Dear colleague,

At a fixed field, the probability that an electron in your silicon cell reaches the injection barrier without being scattered by an optical phonon falls as the lattice is heated. I derive this twice, first by counting collisions along a classical flight and then by following the attenuation of an electron wave in a randomly displaced lattice. I then set out what each route assumes and evaluate the result for a model cell cooled to 77~K.

\section*{The model and the statement}

Let $q>0$ be the elementary charge, $T$ the lattice temperature and $\beta=1/(k_BT)$. The electron moves in one isotropic parabolic band of mass $m$, with kinetic energy $\varepsilon=\hbar^2k^2/2m=mv^2/2$ measured from the local band edge. A uniform field of magnitude $E$ pushes it along $+z$ with the force $qE$. It starts from rest at $z=0$, so that $\varepsilon=qEz$ as long as it is not scattered. To enter the storage layer it needs the barrier energy $B$, which it reaches after the distance
\begin{equation}
d=\frac{B}{qE}.
\end{equation}
The field extends at least this far.

I call an electron lucky if it covers $d$ without being scattered, and I write $P$ for the probability of this. The lucky-electron model of programming is the premise that the injected current is
\begin{equation}
I_{\mathrm{inj}}=C\,I_{\mathrm{ch}}\,P ,
\label{current}
\end{equation}
where $I_{\mathrm{ch}}$ is the channel current and the constant $C$ is the probability that a lucky electron goes on to cross the oxide and be stored. A scattered electron is struck from the count, whether it has lost energy or gained it.

I represent the optical phonons by dividing the crystal, of mass density $\rho$, into lattice cells of volume $\Omega$. Each holds an independent harmonic oscillator of mass $M=\rho\Omega$, angular frequency $\omega$ and displacement $u_j$. The phonon energy is $E_p=\hbar\omega<B$. Inside lattice cell $j$ the electron has the additional potential energy
\begin{equation}
U(\mathbf r)=D\,u_j ,
\label{coupling}
\end{equation}
where $D$ is the optical deformation potential, an energy per length. I take the continuum limit, in which $\Omega$ shrinks at fixed $\rho$ and an electron wave is constant across one lattice cell. With the abbreviations
\begin{equation}
x=\frac{E_p}{2k_BT},\qquad
L_0=\frac{2\pi\hbar^3\rho\,\omega}{D^2m^2},\qquad
S_0=\frac{B}{qEL_0},
\label{defs}
\end{equation}
the statement to be proved is that for $B\gg E_p$ the mean free path and the lucky-electron exponent are
\begin{equation}
L(T)=L_0\tanh\frac{E_p}{2k_BT},\qquad
\ln P=-\frac{B}{qEL_0}\coth\frac{E_p}{2k_BT}.
\label{result}
\end{equation}

\section*{First route: counting collisions}

Here the electron is a particle that makes random transitions, and the oscillators are in states of definite phonon number. In equilibrium an oscillator holds $n$ quanta with probability $(1-e^{-2x})e^{-2xn}$, so its mean occupation is
\begin{equation}
N=(1-e^{-2x})\sum_{n=0}^{\infty}n\,e^{-2xn}=\frac{1}{e^{2x}-1}.
\label{bose}
\end{equation}
The displacement connects neighbouring number states, with
\begin{equation}
|\langle n+1|u|n\rangle|^2=\frac{\hbar\,(n+1)}{2M\omega},\qquad
|\langle n-1|u|n\rangle|^2=\frac{\hbar\,n}{2M\omega}.
\end{equation}
The first element describes emission of a phonon and the second absorption. Both are linear in $n$, so the thermal average replaces $n$ by $N$.

Normalise the electron's plane waves in a volume $V$. Between two of them, lattice cell $j$ contributes the matrix element $(D\Omega/V)u_j$ times a phase factor. A change in the quantum number of one oscillator leads to a different final state from a change in that of another, so the squares add over the $V/\Omega$ oscillators. With $M=\rho\Omega$ the summed squares are
\begin{equation}
\mathcal M_{\mathrm{em}}^2=\frac{D^2\hbar\,(N+1)}{2\rho\omega V},\qquad
\mathcal M_{\mathrm{ab}}^2=\frac{D^2\hbar\,N}{2\rho\omega V}.
\end{equation}
They are independent of the direction of the outgoing electron, so the sum over final states needs just their density. The coupling conserves spin, and for one spin there are $k^3/6\pi^2$ states per volume below the energy $\varepsilon$. Differentiation gives
\begin{equation}
g(\varepsilon)=\frac{d}{d\varepsilon}\frac{k^3}{6\pi^2}
=\frac{m^2v(\varepsilon)}{2\pi^2\hbar^3},\qquad
v(\varepsilon)=\sqrt{2\varepsilon/m}.
\label{dos}
\end{equation}
Fermi's golden rule, which is of lowest order in $D$, gives each rate as $(2\pi/\hbar)\mathcal M^2Vg$, with $g$ taken at the final energy. The constants combine into $1/L_0$, and the total rate is
\begin{equation}
W(\varepsilon)=\frac{(N+1)\,v(\varepsilon-E_p)+N\,v(\varepsilon+E_p)}{L_0},
\label{rate}
\end{equation}
where the emission term is absent for $\varepsilon<E_p$. The probability of a collision per length of path is $W/v$:
\begin{equation}
\frac{W}{v}=\frac{1}{L_0}\left[(N+1)\sqrt{1-\frac{E_p}{\varepsilon}}
+N\sqrt{1+\frac{E_p}{\varepsilon}}\,\right].
\label{perlength}
\end{equation}
For $\varepsilon\gg E_p$ both roots tend to one. By Eq.~(\ref{bose}) the inverse mean free path is then
\begin{equation}
\frac1L=\frac{2N+1}{L_0}
=\frac{1}{L_0}\,\frac{e^{2x}+1}{e^{2x}-1}=\frac{\coth x}{L_0},
\label{path}
\end{equation}
which is the first half of Eq.~(\ref{result}).

For the second half, let $p(t)$ be the probability that no collision has occurred up to the time $t$. If the chance of a collision in $dt$ is $W\,dt$ whatever the earlier history, then $dp/dt=-Wp$. Along the unscattered flight $d\varepsilon=qEv\,dt$, so integration from rest to the barrier gives
\begin{equation}
\ln P=-\int W\,dt=-\frac{1}{qE}\int_0^B\frac{W}{v}\,d\varepsilon .
\end{equation}
Since the flight begins at energies below $E_p$, I integrate Eq.~(\ref{perlength}) with its roots in place and take the limit afterwards. With $r=E_p/B$ and $y=\varepsilon/B$,
\begin{equation}
\ln P=-S_0\left[(N+1)\,a_-+N\,a_+\right],
\label{finite}
\end{equation}
where the emission and absorption integrals are
\begin{equation}
a_-=\int_r^1\sqrt{1-\frac ry}\,dy=\sqrt{1-r}-r\,\mathrm{arcosh}\frac{1}{\sqrt r},
\end{equation}
\begin{equation}
a_+=\int_0^1\sqrt{1+\frac ry}\,dy=\sqrt{1+r}+r\,\mathrm{arsinh}\frac{1}{\sqrt r}.
\end{equation}
Their expansions for small $r$ are
\begin{equation}
a_\pm=1\pm\frac r2\left(1+\ln\frac4r\right)+\frac{r^2}{8}+O(r^3).
\label{expansion}
\end{equation}
Both tend to one as $r\to0$. The bracket in Eq.~(\ref{finite}) then becomes $2N+1=\coth x$, and $\ln P=-S_0\coth x$, as stated.

\section*{Second route: attenuation of the mean wave}

Here I use neither phonon numbers nor transition rates. The electron is a wave, and each $u_j$ is a static random number drawn from the equilibrium position distribution of a quantum oscillator. I first find the variance of that distribution and then the damping it causes.

In Feynman's path-integral form of the thermal density matrix, a path $u(\tau)$ of period $\beta\hbar$ in imaginary time has the weight $e^{-A/\hbar}$, with
\begin{equation}
A=\frac M2\int_0^{\beta\hbar}\left[\left(\frac{du}{d\tau}\right)^2+\omega^2u^2\right]d\tau ,
\end{equation}
and the position distribution is that of $u(0)$. Expand the path as $u(\tau)=\sum_l c_l\,e^{-i\nu_l\tau}$, where $l$ runs over all integers, $\nu_l=2\pi l/(\beta\hbar)$ and $c_{-l}=c_l^*$. The exponent separates:
\begin{equation}
\frac A\hbar=\frac{\beta M}{2}\sum_l(\nu_l^2+\omega^2)\,|c_l|^2 .
\end{equation}
The real number $c_0$ and the real and imaginary parts of the $c_l$ with $l>0$ are therefore independent Gaussian variables of zero mean, and $\langle|c_l|^2\rangle=1/[\beta M(\nu_l^2+\omega^2)]$. Adding these variances, with $\nu_l=\pi l\omega/x$ and $1/\beta=\hbar\omega/2x$, gives
\begin{equation}
\langle u^2\rangle=\frac{\hbar}{2M\omega}\sum_{l=-\infty}^{\infty}\frac{x}{x^2+\pi^2l^2}
=\frac{\hbar}{2M\omega}\coth x .
\label{variance}
\end{equation}
The last step is the partial-fraction expansion of the hyperbolic cotangent. As $T\to0$ the variance tends to the zero-point value $\hbar/2M\omega$.

By Eq.~(\ref{coupling}) the potential has zero mean. Its correlation is $D^2\langle u^2\rangle$ for two points in the same lattice cell and zero otherwise, which in the continuum limit reads
\begin{equation}
\langle U(\mathbf r)U(\mathbf r')\rangle=w\,\delta(\mathbf r-\mathbf r'),\qquad
w=D^2\Omega\langle u^2\rangle=\frac{D^2\hbar}{2\rho\omega}\coth x .
\label{noise}
\end{equation}

The stationary Schr\"odinger equation in this potential is
\begin{equation}
\hat K\psi=U\psi,\qquad
\hat K=\frac{\hbar^2}{2m}\nabla^2+qEz .
\end{equation}
Split the wave into its average over the displacements and a remainder, $\psi=\bar\psi+\psi_s$. I identify $\bar\psi$ with the unscattered electrons and $\psi_s$ with the scattered ones. Averaging the equation, and subtracting the average from it, gives
\begin{equation}
\hat K\bar\psi=\langle U\psi_s\rangle,\qquad
\hat K\psi_s=U\bar\psi+\left(U\psi_s-\langle U\psi_s\rangle\right).
\label{split}
\end{equation}
The term in parentheses is of second order in $D$, and I drop it to obtain $\psi_s$ to first order. Where the local wave number $k(z)=\sqrt{2mqEz}/\hbar$ changes slowly on the scale of a wavelength, the outgoing solution of $\hat KG=\delta(\mathbf r-\mathbf r')$ near its source is
\begin{equation}
G(R)=-\frac{m}{2\pi\hbar^2}\,\frac{e^{ikR}}{R},\qquad R=|\mathbf r-\mathbf r'| .
\end{equation}
Then $\psi_s(\mathbf r)=\int G\,U(\mathbf r')\bar\psi(\mathbf r')\,d^3r'$. When this is multiplied by $U(\mathbf r)$ and averaged, Eq.~(\ref{noise}) confines $\mathbf r'$ to the lattice cell containing $\mathbf r$. Thus $\langle U\psi_s\rangle$ equals $\bar\psi$ times $w$ times the average of $G$ over that lattice cell.

At small distance,
\begin{equation}
G(R)=-\frac{m}{2\pi\hbar^2}\left[\frac1R+ik+O(k^2R)\right].
\label{green}
\end{equation}
The first term is real and independent of $k$. It shifts the band edge uniformly, and I include that shift in the edge from which $\varepsilon$ and $B$ are measured. The second term is imaginary and stays finite in the continuum limit, while the remainder vanishes there. For a mean wave that is uniform across the flight direction, the first of Eqs.~(\ref{split}) becomes
\begin{equation}
\frac{\hbar^2}{2m}\frac{d^2\bar\psi}{dz^2}+qEz\,\bar\psi=-i\Gamma\bar\psi,\qquad
\Gamma=\frac{w\,m\,k(z)}{2\pi\hbar^2}.
\label{mean}
\end{equation}

The flux of this wave is $J=(\hbar/m)\,\mathrm{Im}(\bar\psi^*\,d\bar\psi/dz)$. Multiplying Eq.~(\ref{mean}) by $\bar\psi^*$ and taking the imaginary part gives
\begin{equation}
\frac{dJ}{dz}=-\frac{2\Gamma}{\hbar}\,|\bar\psi|^2 .
\end{equation}
For a weakly damped wave travelling forward, $J=(\hbar k/m)|\bar\psi|^2$. The factor $k$ in $\Gamma$ cancels against the one in $J$, and so
\begin{equation}
-\frac1J\frac{dJ}{dz}=\frac{w\,m^2}{\pi\hbar^4}
=\frac{D^2m^2}{2\pi\hbar^3\rho\,\omega}\coth x=\frac{\coth x}{L_0}.
\label{damping}
\end{equation}
The attenuation length is $L_0\tanh x$ at every point of the flight. The fraction of the flux that arrives unscattered at the barrier is therefore
\begin{equation}
P=\frac{J(d)}{J(0)}=\exp\left(-\frac{d\coth x}{L_0}\right)=\exp(-S_0\coth x).
\end{equation}
This is Eq.~(\ref{result}) again, with the same constant $L_0$.

\section*{What each route assumes}

\emph{Both routes} take the band to be parabolic up to the energy $B$, the coupling to be local and the phonons to have a single frequency, and they admit no other scattering. The lattice stays in equilibrium at $T$ while the current flows. The scattering is calculated to order $D^2$. In comparing temperatures I hold $E$, $B$, $C$, $m$, $D$, $\rho$ and $\omega$ fixed, so your comparison has to be made at equal field in the channel and per unit of channel current.

Both also need a well-defined local wave number, which means $|dk/dz|\ll k^2$ and $kL\gg1$. These two quantities can be written as
\begin{equation}
\frac{1}{k^2}\frac{dk}{dz}=\frac12\left(\frac{\varepsilon_E}{\varepsilon}\right)^{3/2},\qquad
kL=\left(\frac{\varepsilon}{\varepsilon_L}\right)^{1/2},
\end{equation}
with the energies
\begin{equation}
\varepsilon_E=\left(\frac{\hbar^2q^2E^2}{2m}\right)^{1/3},\qquad
\varepsilon_L=\frac{\hbar^2}{2mL^2}.
\end{equation}
I require $B\gg\varepsilon_E,\varepsilon_L$ and continue the formulas across the initial stretch of the flight on which $\varepsilon$ is below these energies.

\emph{The first route} assumes in addition a classical trajectory between collisions, and collisions that are instantaneous, conserve energy and have no memory. These premises give the golden-rule rate and the equation $dp/dt=-Wp$. The route keeps the energy exchanged with the lattice, and it needs $E_p\ll B$ in its last step alone. Equation~(\ref{finite}) therefore holds under its premises for any $r<1$. Because $a_+$ and $a_-$ are positive and $N$ rises with $T$, the fall of $P$ on heating holds throughout that range.

\emph{The second route} assumes instead that the lattice is frozen while it scatters the wave. A static potential exchanges no energy with the electron, so $E_p\ll\varepsilon$ is a premise from the start, and $E_p$ enters through the variance of the displacement. The route also assumes that the mean wave has no reflected part, and that the shift of the band edge is already contained in the fixed $B$. It postulates no statistics of collisions: the exponential law follows from the wave equation, once the lucky electrons are identified with the flux of the mean wave.

The agreement of the routes rests on two identities. Equations~(\ref{path}) and (\ref{variance}), and Eqs.~(\ref{dos}) and (\ref{green}), give respectively
\begin{equation}
\langle u^2\rangle=\frac{\hbar}{2M\omega}(2N+1),\qquad
\mathrm{Im}\,G(0)=-\pi g(\varepsilon).
\end{equation}
The sum of emission and absorption in the first route is thus the variance of the displacement in the second, and spontaneous emission corresponds to its zero-point part. The density of final states in the first is the radiation of the scattered wave in the second.

\section*{Your cell at 77~K}

Differentiating Eq.~(\ref{result}) at fixed field, with $dx/dT=-x/T$, gives
\begin{equation}
\frac{\partial\ln P}{\partial T}=-\frac{S_0\,x}{T\sinh^2x}<0 .
\end{equation}
By Eq.~(\ref{current}), the injected fraction of the channel current falls on heating at every temperature. Since $\coth x=2N+1$, its ratio to the zero-temperature limit is
\begin{equation}
\frac{P(T)}{P(0)}=e^{-2NS_0}.
\label{ratio}
\end{equation}

For the phonon I take the transverse optical wave number of silicon, 517~cm$^{-1}$ (compiled room-temperature value, Ioffe Institute), which gives $E_p=64.1$~meV. The assumed parameters of the model are $B=3$~eV, $L_0=10$~nm and a band mass of 0.3 free-electron masses, so the numbers below belong to the model. At a field of 300~kV/cm the flight is $d=100$~nm long and $S_0=10$. Equation~(\ref{result}) then gives the following values.

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $N$ & $L$ (nm) & $-\ln P$ & $P(T)/P(77\,\mathrm{K})$ \\
\hline
77 & 0.000064 & 9.999 & 10.001 & 1 \\
200 & 0.024855 & 9.526 & 10.497 & 0.609 \\
300 & 0.091448 & 8.454 & 11.829 & 0.161 \\
400 & 0.184458 & 7.305 & 13.689 & 0.025 \\
\end{tabular}
\end{center}

Here $\varepsilon_E=48.5$~meV, and $\varepsilon_L$ is at most 2.4~meV over the table. These two energies and $E_p$ are each below a fortieth of $B$.

Cooling from 300~K to 77~K raises $P$ by the factor 6.22. At fixed field and channel current, the time needed to store a given charge shortens by the same factor. By Eq.~(\ref{ratio}), all further cooling raises $P$ by no more than 0.13 per cent, because the remaining scattering is almost wholly spontaneous emission.

A plateau, already reached at 77~K, marks the cold end of each curve in the figure, which shows $P(T)/P(0)$ from Eq.~(\ref{ratio}) at fields of 150, 300 and 600~kV/cm, with $B=3$~eV, $L_0=10$~nm and $E_p=64.1$~meV held fixed. The weaker the field, the longer the flight and the more the cell gains from cooling: at 300~K the three curves have fallen to 0.026, 0.16 and 0.40, respectively.

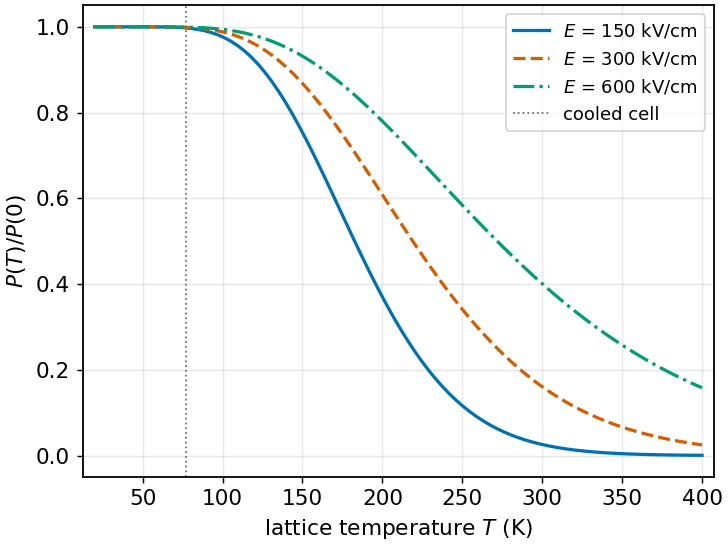

Equation~(\ref{finite}) shows what the finite phonon energy does to these figures within the first route. With $r=0.0214$ one has $a_-=0.9335$ and $a_+=1.067$, and $-\ln P$ at 77~K becomes 9.336, which multiplies $P$ by 1.94. The temperature-dependent part of the exponent, however, is $-S_0N(a_++a_-)$. The terms of first order in $r$ cancel in this sum by Eq.~(\ref{expansion}), leaving $a_++a_-=2+r^2/4$ through second order. The gain on cooling accordingly changes from 6.2194 to 6.2201.

Finally, Eqs.~(\ref{current}) and (\ref{result}) give you a prediction that contains none of the assumed values. A plot of $\ln(I_{\mathrm{inj}}/I_{\mathrm{ch}})$ against $1/E$ is a straight line of slope $-B/[qL(T)]$, and its intercept $\ln C$ is the same at all temperatures. The slopes at two temperatures $T_a$ and $T_b$ stand in the ratio
\begin{equation}
\frac{\mathrm{slope}(T_b)}{\mathrm{slope}(T_a)}
=\frac{\tanh(E_p/2k_BT_a)}{\tanh(E_p/2k_BT_b)},
\end{equation}
from which $B$, $L_0$ and $C$ have dropped out. With the silicon phonon energy, the model's line at 300~K is steeper than its line at 77~K by the factor 1.183. The field has to rise by that same factor, from 300 to 355~kV/cm, for the warm cell to inject the fraction of its channel current that the cold one does.